# Does an oxide coating raise or lower the frequency of a silicon cantilever?

The layer adds both mass and stiffness. Which wins, can they cancel, and how thin must the layer be for a linear estimate to work?

## Answer

Take a rectangular Euler–Bernoulli cantilever (length $L$, thickness $t$, Young's modulus $E$, density $\rho$) with a uniform layer ($t_l,E_l,\rho_l$) on one face, vibrating normal to that face. Assume perfect bonding, linear elasticity with uniaxial stress, and no residual stress or damping.

**Dimensional analysis**

With bending stiffness $D$ and mass per length $\mu$, both per unit width, the deflection obeys $Dw''''+\mu\ddot w=0$. Each frequency is therefore a pure number times $\sqrt{D/\mu}/L^2$. The coated-to-bare ratio $F=f/f_0$ is the same for all modes that bend normal to the coated face and depends on three groups:

$$x=t_l/t,\qquad e=E_l/E,\qquad r=\rho_l/\rho.$$

Measure $z$ from the interface into the layer. Zero axial force puts the neutral plane at $z_0=t(ex^2-1)/[2(1+ex)]$. Integrating the local modulus times $(z-z_0)^2$ gives $D=gEt^3/12$, while $\mu=\rho t(1+rx)$. Thus

$$F^2=\frac{g}{1+rx},\qquad g=1+ex^3+\frac{3ex(1+x)^2}{1+ex}.$$

**Thin layer** ($x,ex,rx\ll1$)

Expanding, $g=1+3ex+3e(2-e)x^2+\dots$, so

$$\frac{\Delta f}{f_0}=F-1=a_1x+a_2x^2+O(x^3),$$

$$a_1=\tfrac12(3e-r),\qquad a_2=\tfrac38(8e-7e^2-2er+r^2).$$

To first order,

$$\boxed{\frac{\Delta f}{f_0}=\frac{t_l}{2t}\left(\frac{3E_l}{E}-\frac{\rho_l}{\rho}\right)}$$

This vanishes at $r=3e$, leaving $\tfrac32e(2-e)x^2$. The quadratic term equals the linear one in magnitude at $x_c=|a_1/a_2|$, so the linear estimate also requires $x\ll x_c$.

**Thick layer** ($x,ex,rx\gg1$)

Exchanging the materials gives $F(x,e,r)=x\sqrt{e/r}\,F(1/x,1/e,1/r)$. The thin-layer result then yields

$$F\simeq x\sqrt{\frac er}\left[1+\frac1{2x}\left(\frac3e-\frac1r\right)\right].$$

**Soft and stiff layers**

For $ex\ll1$, $g\simeq1+e(3x+6x^2+4x^3)$. For $ex\gg1$,

$$g\simeq1+ex^3+3(1+x)^2\left(1-\frac1{ex}\right).$$

A thin layer thus has two stiffness crossovers. Around $e=1/x$ the neutral plane moves to the interface and $g$ rises toward a plateau of 4. Around $e=4/x^3$ the layer's own bending stiffness takes over.

**Light and heavy layers**

The mass crossover is $rx=1$. Well below it $F\simeq\sqrt g\,(1-rx/2)$; well above it $F\simeq\sqrt{g/(rx)}\,[1-1/(2rx)]$.

**Cancellation at finite thickness**

Setting $F=1$ with $x>0$ requires

$$r=ex^2+\frac{3e(1+x)^2}{1+ex}.$$

The last term's derivative has the sign of $2-e+ex$, so for $e<2$ the right side increases from $3e$ without bound. Then $r\le3e$ gives a positive shift at every thickness. For $r>3e$ the shift starts negative and crosses zero once, at $x_0\simeq(r-3e)/[3e(2-e)]$ to first order in $r-3e$.

**Oxide on silicon**

Compiled silicon constants (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Inverting the cubic stiffness matrix, with $P=(C_{11}-C_{12})(C_{11}+2C_{12})$, gives

$$E_{100}=\frac{P}{C_{11}+C_{12}},\qquad \frac1{E_{110}}=\frac{C_{11}}{2P}+\frac1{4C_{44}}.$$

For a model oxide assume $E_l$ = 70 GPa and $\rho_l$ = 2200 kg/m³, with an assumed beam density of 2300 kg/m³, so $r$ = 0.957. For $t$ = 2 µm and $t_l$ = 100 nm ($x$ = 0.0500), the model gives:

| Beam axis | [110] | [100] |
|---|---|---|
| $E$ (GPa) | 169 | 130 |
| $3e$ | 1.24 | 1.62 |
| $x_c$ | 0.171 | 0.406 |
| Linear shift (%) | 0.716 | 1.65 |
| Full shift (%) | 0.919 | 1.84 |
| $E_l$ for $a_1=0$ (GPa) | 53.9 | 41.5 |

Both axes have $e<2$ and $3e>r$, so stiffness wins at every thickness. Along [110] the linear estimate misses 22% of the shift.

A softer oxide, with an assumed modulus of 50 GPa, lowers the [110] frequency until $t_l$ reaches 88.9 nm; the first-order formula for $x_0$ gives 90.8 nm.

The plot below shows the full and linear shifts against $t_l$ for the [110] beam, with $t$ = 2 µm and $r$ = 0.957, for the model oxide ($E_l$ = 70 GPa) and the softer one ($E_l$ = 50 GPa). With the model oxide the frequency rises from the start, and the linear estimate falls increasingly short. With the softer oxide the full shift passes through a shallow minimum and then turns positive, a change of sign that the linear estimate misses.

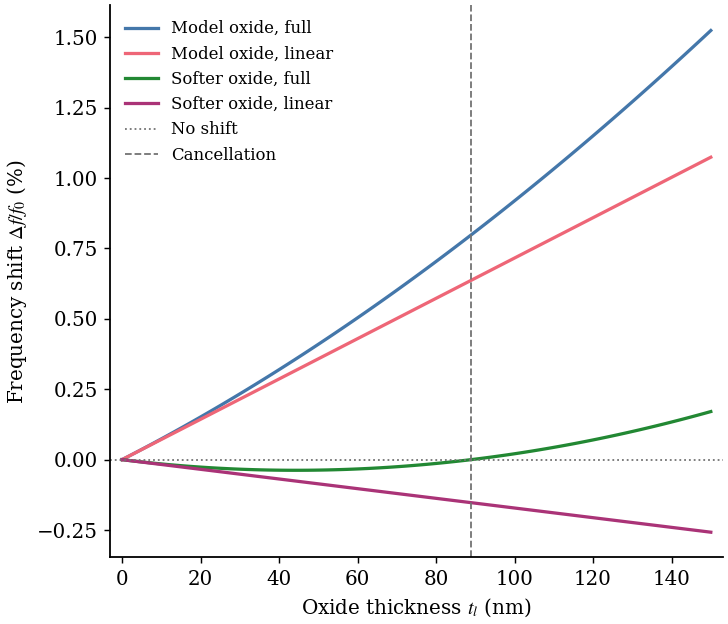

